The graph shows how an energy changes when a magnetization wave acquires a small constant sideways part, $\varepsilon$. The horizontal axis runs from $-0.25$ to $0.25$, in $10^{-3}$ bohr$^{-3}$; the vertical axis gives the energy change in $10^{-6}$ Ha/bohr$^2$. All three curves are mirror-symmetric and meet at zero in the centre.

The solid black curve is a V with a sharp tip and almost straight arms. Black dots mark its tip and a point on each arm, at $\varepsilon=\pm0.2$, height about 5.2. A dashed red parabola passes through the same three dots. Between them it sags below the black arms; beyond the outer dots it rises above them. The dash-dotted blue curve is a very shallow arch, dipping just below zero at the edges.

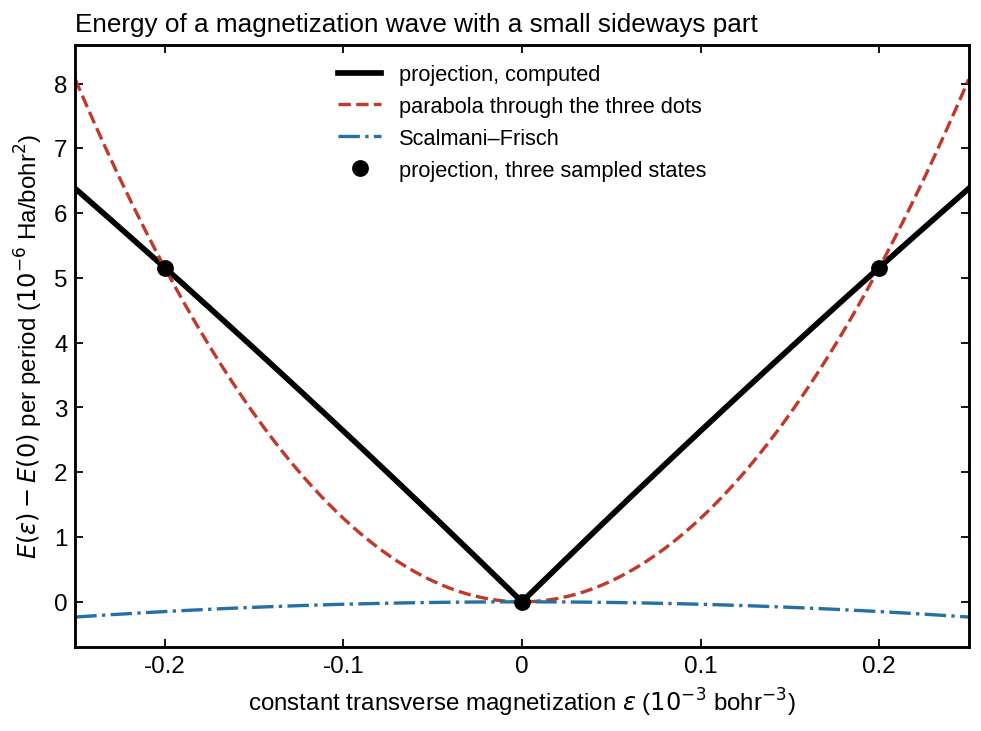

The wave is a one-dimensional model, not a particular material. Its main magnetization points up and down along one axis, passing through zero at two nodes per period. Black and blue are two ways of extending the PBE exchange–correlation functional to magnetization that turns: projection, which uses only the magnetization's length, and Scalmani–Frisch.

The slope reveals something not plotted: the sideways exchange–correlation field $B_x$, added up over one period,

$$\frac{dE}{d\varepsilon}=\int B_x\,dx .$$

Take the right black arm at $\varepsilon=0.1$, where its height is just over half that of the outer dot. Dividing this height by $\varepsilon$, with both powers of ten included, gives about $0.026$ Ha·bohr. The two nodes share this equally: about $0.013$ each.

On the left arm the sum has the opposite sign. Approaching the tip, it doesn't fade, although the sideways magnetization does. The field gathers at the nodes, in regions whose width shrinks in proportion to $|\varepsilon|$. To keep the same area, its peak must grow as $1/|\varepsilon|$: ten times less tilt, ten times more peak field. On the blue curve the slope, and with it the summed field, goes smoothly to zero.

The three dots alone could not reveal this, since the parabola fits them too. Points ever closer to the centre decide: height divided by $|\varepsilon|$ levels off for a sharp tip, but goes to zero for a rounded one.